MINIMUM PREIONISATION DENSITY FOR A UNIFORM DISCHARGE
Margin comments on the bound n₀ > [E/(4 Tₑ x_c)]^(3/2)

1. On the symbols.
E is the magnitude of the applied field, and the z axis points along the electron drift, which is opposite to the field. The electrons have mobility μ, drift speed v = μE and diffusion coefficient D. The characteristic energy in volts is defined by

Tₑ = D/μ.

For a Maxwellian distribution of temperature T the Einstein relation gives Tₑ = kT/e, so the mean kinetic energy is then (3/2)eTₑ, and not eTₑ. The derivation below uses the definition D/μ and needs no Maxwellian distribution. The density n₀ counts free electrons per volume at t = 0, the instant at which the full field is applied. The length x_c is the drift distance at which an isolated avalanche becomes critical, in the sense of comment 5.

2. On the premises.
(a) The field is uniform and constant from t = 0 until an avalanche becomes critical.
(b) D is isotropic, and D, μ and the net ionisation rate are constant.
(c) The seed electrons are placed independently and with uniform mean density n₀, so their number in any volume follows a Poisson distribution.
(d) Each seed starts one avalanche at t = 0. The avalanche is described by its mean electron density, and electrodes are left out of the density calculation.
(e) The discharge is called uniform if neighbouring avalanche heads merge before an isolated one would become critical. Merging is taken to occur when the head radius r reaches the seed spacing n₀^(−1/3).
Premise (e) is a criterion, and comment 6 derives what it implies for the density.

3. On the shape of one avalanche.
Let the net ionisation rate per electron be αv, which defines α as ionisation minus attachment per unit drift length. The density n of one avalanche then obeys

∂n/∂t = D∇²n − v ∂n/∂z + αv n.

For a single electron at the origin at t = 0 the solution is

n = exp(αvt) (4πDt)^(−3/2) exp{−[x² + y² + (z − vt)²]/(4Dt)}.

Three separate actions can be read off. Ionisation multiplies the electron number to N = exp(αvt). Drift moves the centre to z = vt. Diffusion spreads the cloud around that centre. Drift gives all avalanches the same displacement, so the distances between their centres stay equal to the distances between their seeds.

A coefficient k taken from steady growth n ∝ exp(kz) is a different quantity from α. Inserting this form with ∂n/∂t = 0 gives Dk² − vk + αv = 0. Since D/v = Tₑ/E, the conversion is

α = k(1 − kTₑ/E).

4. On the step from diffusion to r² = 4Tₑx/E.
The radius r is defined as the distance from the centre at which the density has fallen to 1/e of its central value. The exponent in comment 3 gives

r² = 4Dt.

This is also the mean square distance from the drift axis, because x² and y² each have the mean 2Dt. After a drift distance x the elapsed time is t = x/v = x/(μE). Hence

r² = 4Dx/(μE) = 4Tₑx/E.

The mobility has cancelled. A larger mobility shortens the drift time, but at fixed Tₑ it raises D by the same factor.

5. On the origin of x_c.
The critical length is not an independent quantity once a critical condition is chosen. Take an avalanche to be critical when the field of its head electrons alone, at distance r from the centre, equals E. The field of the positive ions left behind is omitted by this premise.

The fraction of the head's charge inside the radius r is, with s the distance in units of r,

χ = (4/√π) ∫₀¹ s² exp(−s²) ds = erf(1) − 2/(e₁√π),

where e₁ = exp(1) is written so to keep it apart from the elementary charge e. Gauss's law for the spherical cloud turns the critical condition into

χeN/(4πε₀r²) = E.

Insert N = exp(αx_c) and r² = 4Tₑx_c/E. The field cancels, which leaves

exp(αx_c) = κx_c, with κ = 16πε₀Tₑ/(χe).

With L = αx_c this reads

L = ln(κL/α).

For κ/α > exp(1) the equation has two roots, and the choice between them needs a reason. At fixed E the head field is proportional to exp(αx)/(αx). It falls until αx = 1 and rises afterwards. The lower root therefore has L < 1, which means fewer than exp(1) electrons in an extremely narrow mean cloud. It represents mainly the formal field of one electron acting on itself, and is discarded. The critical length belongs to the root L > 1, where multiplication makes the head field grow.

6. On the word "overlap".
Consider two equal heads whose centres are a distance a apart. Along the line joining them, with u measured from the midpoint, the summed density is proportional to

f(u) = exp[−(u − a/2)²/r²] + exp[−(u + a/2)²/r²].

Its curvature at the midpoint is

f″(0) = 2 exp[−a²/(4r²)] (a²/r⁴ − 2/r²).

This is negative for a < √2 r. At a = r the midpoint is thus a maximum of the density and no longer a dip: the two heads have merged.

Random seeds do not all have the spacing n₀^(−1/3), so a statistical statement is needed too. Normalise the profile of one head to

g(ρ) = (πr²)^(−3/2) exp(−ρ²/r²),

where ρ is the distance from its centre. Divide space into small cells dV. The seed number in a cell has mean n₀dV and, by the Poisson property, the same variance. Different cells are independent, so their variances add. If every avalanche contains N electrons, the total density has

mean = n₀N,
variance = n₀N² ∫g² dV = n₀N²/[(2π)^(3/2) r³].

The relative rms fluctuation is therefore

δ = (2π)^(−3/4) (n₀r³)^(−1/2).

At n₀r³ = 1 this equals 25.2 percent. The criterion thus limits the fluctuation to a definite value without making it vanish. For a prescribed δ the required density is n₀ = 1/[(2π)^(3/2) δ² r³].

If the avalanche sizes are instead independent and exponentially distributed with mean N, the mean of the squared size is 2N². The variance doubles, and the fluctuation at n₀r³ = 1 becomes 35.6 percent.

7. On the word "before".
The heads merge at the drift distance x_m at which r = n₀^(−1/3). With comment 4,

4Tₑx_m/E = n₀^(−2/3), so x_m = E/(4Tₑn₀^(2/3)).

Merging comes first if x_m < x_c. Multiplication by the positive quantity n₀^(2/3)/x_c gives

n₀^(2/3) > E/(4Tₑx_c).

Both sides are positive, and raising them to the power 3/2 preserves the inequality:

n₀ > n_min = [E/(4Tₑx_c)]^(3/2).

Equivalently, n₀r_c³ > 1, where r_c = √(4Tₑx_c/E) is the head radius at the critical length. The units agree: E/(Tₑx_c) is an inverse length squared, and its power 3/2 is an inverse volume.

8. On the factor 4.
The factor belongs to the chosen radius. If the three-dimensional rms radius √(6Dt) replaced √(4Dt) in premise (e), the bound would be multiplied by (2/3)^(3/2) = 0.544. If merging were set at the spacing √2 r, where the midpoint dip disappears, the factor would be 2^(−3/2) = 0.354. The dependence on E, Tₑ and x_c is the same in all three cases.

9. On the pressure dependence.
Keep the gas temperature, the composition and the reduced field E/n_g fixed, where n_g is the gas density. Assume that Tₑ and α/n_g depend on the composition and E/n_g alone. Then E and α are both proportional to the pressure p. Writing x_c = L/α gives

n_min = [Eα/(4TₑL)]^(3/2).

With L held constant this would be proportional to p³. But L itself follows from comment 5. Differentiating L = ln κ + ln L − ln α gives

d ln L/d ln α = −1/(L − 1),

and therefore

d ln n_min/d ln p = 3 + 3/[2(L − 1)].

The second term is positive for L > 1, so the local exponent lies above 3.

10. On the instant at which n₀ is counted.
Suppose that preionisation produces a density n_p at a time τ before the full field is applied, and that there is no multiplication in between. If each electron is lost independently at the constant rate ν_a, then dn/dt = −ν_a n gives n₀ = n_p exp(−ν_aτ). Independent loss leaves a Poisson distribution Poissonian, so premise (c) still holds at t = 0. The requirement at the time of production is

n_p > n_min exp(ν_aτ).

11. Numerical illustration: a model of KrF laser gas with helium buffer at 1 bar.
The pressure is 10⁵ Pa, the gas temperature 300 K and the electrode gap 20 mm. The ideal gas law gives n_g = p/(kT) = 2.41 × 10¹⁹ cm⁻³. The gas mixture enters through assumed coefficients, so the results belong to this model:

assumed reduced field E/n_g = 4 × 10⁻²⁰ V m²
assumed net ionisation coefficient α/n_g = 4 × 10⁻²² m²
assumed characteristic energy Tₑ = 5 V
assumed mobility μ = 0.1 m²/(V s), which sets the drift time alone
assumed loss rate before the full field ν_a = 5 × 10⁷ s⁻¹
assumed delay τ = 40 ns

Step 1. The field is E = 9.66 kV/cm, and α = 96.6 cm⁻¹.

Step 2. The charge fraction is χ = 0.428, so κ = 3.25 × 10¹⁰ m⁻¹. The upper root of L = ln(κL/α) is L = 17.9. This gives x_c = L/α = 1.85 mm and N = exp(L) = 6.03 × 10⁷ electrons. The critical length is shorter than the gap, so an isolated avalanche has room to become critical.

Step 3. The drift time is x_c/(μE) = 19.2 ns, and the head radius is r_c = 0.196 mm.

Step 4. The bound is

n_min = [E/(4Tₑx_c)]^(3/2) = 1.33 × 10⁵ cm⁻³.

Step 5. With the losses during the delay, the density at production must exceed 9.81 × 10⁵ cm⁻³.

At this operating point the local pressure exponent of n_min is 3.09. For the model gas, n₀ > 1.33 × 10⁵ cm⁻³ at the instant of full field is the condition for the avalanche heads to merge before an isolated one becomes critical.

The plot below shows the merging distance x_m of the model gas against the seed density n₀, with E = 9.66 kV/cm and Tₑ = 5 V held fixed. The falling curve meets the critical length x_c = 1.85 mm at n_min. To the right of this crossing the heads merge first, and to the left an isolated avalanche becomes critical first.

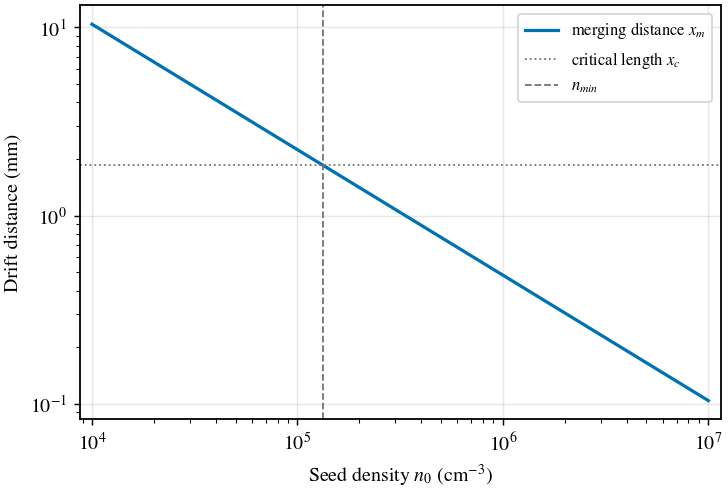

